\section*{When a crystallisation front overtakes a growing amorphous film}

An amorphous film grows at rate $R$ on a substrate. A planar crystallisation front leaves the substrate a time $t_0$ after the start of growth and moves towards the film surface at speed $v$. If $v>R$, the front reaches the surface when the film thickness is
\begin{equation}
h^*=\frac{R\,v\,t_0}{v-R}.
\label{eq:result}
\end{equation}
If $v\le R$, the front does not reach the surface while growth continues. The derivation below is applied to a model of phosphorus-doped silicon in which the dopant raises $v$.

\subsection*{Premises and conventions}

The height $z$ is measured from the substrate along its normal, and the time $t$ from the start of deposition. Both speeds are taken relative to the substrate.

\begin{enumerate}
\item The film starts with zero thickness and grows at a constant rate $R>0$. The deposited material is amorphous until the front reaches the surface.
\item One planar front, parallel to the substrate, starts at $z=0$ at time $t_0>0$. It moves upwards at constant speed $v>0$ and leaves crystalline material behind it. No crystals nucleate elsewhere in the film.
\item Crystallisation does not change the volume of the material. The conversion therefore leaves the height of the surface unchanged.
\item Temperature and phosphorus concentration are uniform in the film and constant in time. The quantities $v$ and $t_0$ do not depend on $R$.
\end{enumerate}

\subsection*{Step 1: positions of the surface and the front}

The surface height $h$ obeys $dh/dt=R$ with $h(0)=0$. The front height $z_c$ obeys $dz_c/dt=v$ with $z_c(t_0)=0$. Since both speeds are constant, integration gives
\begin{equation}
h(t)=Rt,\qquad z_c(t)=v\,(t-t_0)\quad\text{for } t\ge t_0 .
\label{eq:positions}
\end{equation}
These expressions hold together until the front meets the surface.

\subsection*{Step 2: thickness of the remaining amorphous layer}

The material between the front and the surface is amorphous. Its thickness is $a=h-z_c$. Before the front starts, the whole film is amorphous and $a=Rt$, which is positive for $0<t\le t_0$. No meeting can occur in that interval.

For $t\ge t_0$, write $Rt=Rt_0+R(t-t_0)$ and subtract the front height:
\begin{equation}
a(t)=R\,t_0-(v-R)(t-t_0).
\label{eq:gap}
\end{equation}
The first term is the amorphous thickness that has built up when the front starts. The second term is the change since then: the front consumes amorphous material at rate $v$, while deposition supplies it at rate $R$.

\subsection*{Step 3: the two cases}

\textbf{Front faster than growth, $v>R$.} The amorphous thickness falls linearly from the positive value $Rt_0$, so it reaches zero once. Setting $a(t^*)=0$ in \eqref{eq:gap} gives
\begin{equation}
t^*-t_0=\frac{R\,t_0}{v-R},
\qquad
t^*=\frac{R\,t_0+(v-R)\,t_0}{v-R}=\frac{v\,t_0}{v-R}.
\label{eq:time}
\end{equation}
The film thickness at that moment is $h^*=Rt^*$, which is \eqref{eq:result}.

\textbf{Front no faster than growth, $v\le R$.} The term $-(v-R)(t-t_0)$ is now zero or positive, so $a(t)\ge Rt_0>0$ at every $t\ge t_0$. The front does not reach the surface while growth continues. For $v=R$ it follows the surface at the constant distance $Rt_0$, and for $v<R$ it falls steadily further behind.

\subsection*{Step 4: the same result from the history of one layer}

Follow a thin layer at height $z$. It is deposited at time $z/R$, and the front arrives there at time $t_0+z/v$. The layer therefore remains amorphous for the time
\begin{equation}
\tau(z)=t_0-z\left(\frac1R-\frac1v\right).
\label{eq:residence}
\end{equation}
For $v>R$ this time falls linearly from $t_0$ at the substrate to zero at the height given by
\begin{equation}
\frac{1}{h^*}=\frac{1}{t_0}\left(\frac1R-\frac1v\right)=\frac{v-R}{R\,v\,t_0}.
\label{eq:reciprocal}
\end{equation}
This is the reciprocal of \eqref{eq:result}. Because $\tau$ is linear in $z$, its average over the layers from $0$ to $h^*$ is $t_0/2$.

\subsection*{Consequences for a faster front}

Let $v_u$ be the front speed in the undoped film. The phosphorus-doped film is modelled by
\begin{equation}
v=f\,v_u,\qquad f>1,
\label{eq:enhancement}
\end{equation}
with $R$ and $t_0$ equal in the two films. The condition $v>R$ becomes $f>R/v_u$. If $v_u<R$, the dopant must raise the front speed by more than this factor before the front can overtake the surface during growth.

A faster front cannot remove the effect of the delay. Since $v/(v-R)>1$, equation \eqref{eq:result} gives $h^*>Rt_0$, and $h^*$ tends to $Rt_0$ as $v\to\infty$. This limit is the thickness deposited before the front starts.

The sensitivity to the enhancement factor follows by differentiating $\ln h^*=\ln R+\ln v+\ln t_0-\ln(v-R)$ at fixed $R$, $t_0$ and $v_u$:
\begin{equation}
\frac{\partial\ln h^*}{\partial\ln f}
=1-\frac{v}{v-R}
=-\frac{R}{v-R}.
\label{eq:sensitivity}
\end{equation}
The magnitude of this sensitivity grows without bound as $v$ approaches $R$ from above.

\subsection*{Consequences for a film of chosen thickness}

Suppose that deposition stops at thickness $H$, before the front has reached the surface. Assume that the temperature is then held, and that stopping the deposition changes neither $t_0$ nor $v$. Growth ends at $H/R$, and the front reaches the now stationary surface at $t_0+H/v$. The required hold after growth is the difference between these times, which is $\tau(H)$ from \eqref{eq:residence}. This formula also covers $v\le R$: such a film can crystallise completely after growth, although it cannot do so during growth.

To complete crystallisation by the end of growth instead, the process must satisfy $h^*\le H$. By \eqref{eq:reciprocal} this means $1/R-1/v\ge t_0/H$. Solving for the growth rate gives
\begin{equation}
R\le R_{\max}=\frac{v\,H}{H+v\,t_0}.
\label{eq:rmax}
\end{equation}
The denominator exceeds $H$, so $R_{\max}<v$, as the overtaking condition requires.

\subsection*{Numerical illustration: phosphorus-doped silicon}

Consider a model silicon film deposited at a given rate $R=$ 0.1~nm/s. The assumed delay is $t_0=$ 300~s, the assumed undoped front speed is $v_u=$ 0.06~nm/s, and the assumed enhancement factor is $f=$ 2.5. The results describe this model.

The doped front speed is $v=fv_u=$ 0.150~nm/s. The threshold enhancement is $R/v_u=$ 1.67, so the doped front can overtake the surface, whereas the undoped front cannot do so during growth. Equations \eqref{eq:time} and \eqref{eq:result} give
\begin{itemize}
\item overtaking time: $t^*=$ 900~s;
\item overtaking thickness: $h^*=$ 90~nm.
\end{itemize}

At the same time and total thickness, the undoped film consists of 36~nm of crystalline material below 54~nm of amorphous material. For the doped film, the sensitivity in \eqref{eq:sensitivity} is −2.0. To first order, a small relative increase in $f$ multiplied by this number gives the relative change in $h^*$.

The doped front closes in on the film surface and meets it at $t^*$, whereas the undoped front, once started, falls steadily further behind. The plot shows the heights of the surface and the two fronts from the start of deposition to $t^*$, with $R=$ 0.1~nm/s, $t_0=$ 300~s and front speeds of 0.150~nm/s (doped) and 0.06~nm/s (undoped). The vertical distance from a front up to the surface is the thickness of the remaining amorphous layer.

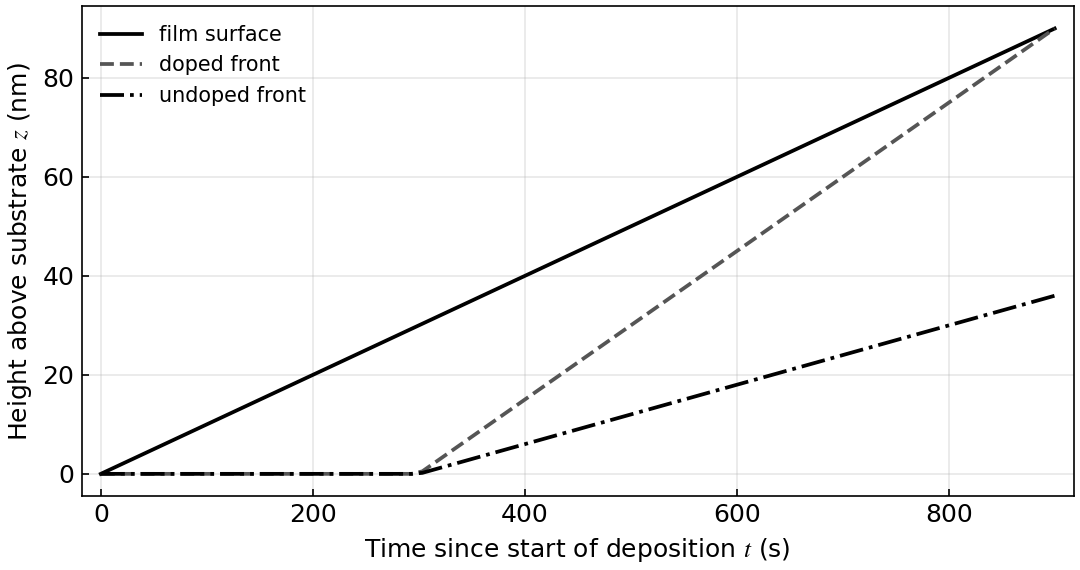

Now let deposition stop at a given thickness $H=$ 60~nm, which is below $h^*$. Complete crystallisation then requires a hold of 100~s for the doped film and 700~s for the undoped film. To finish the doped film during growth at this thickness, \eqref{eq:rmax} requires a growth rate no greater than 0.0857~nm/s.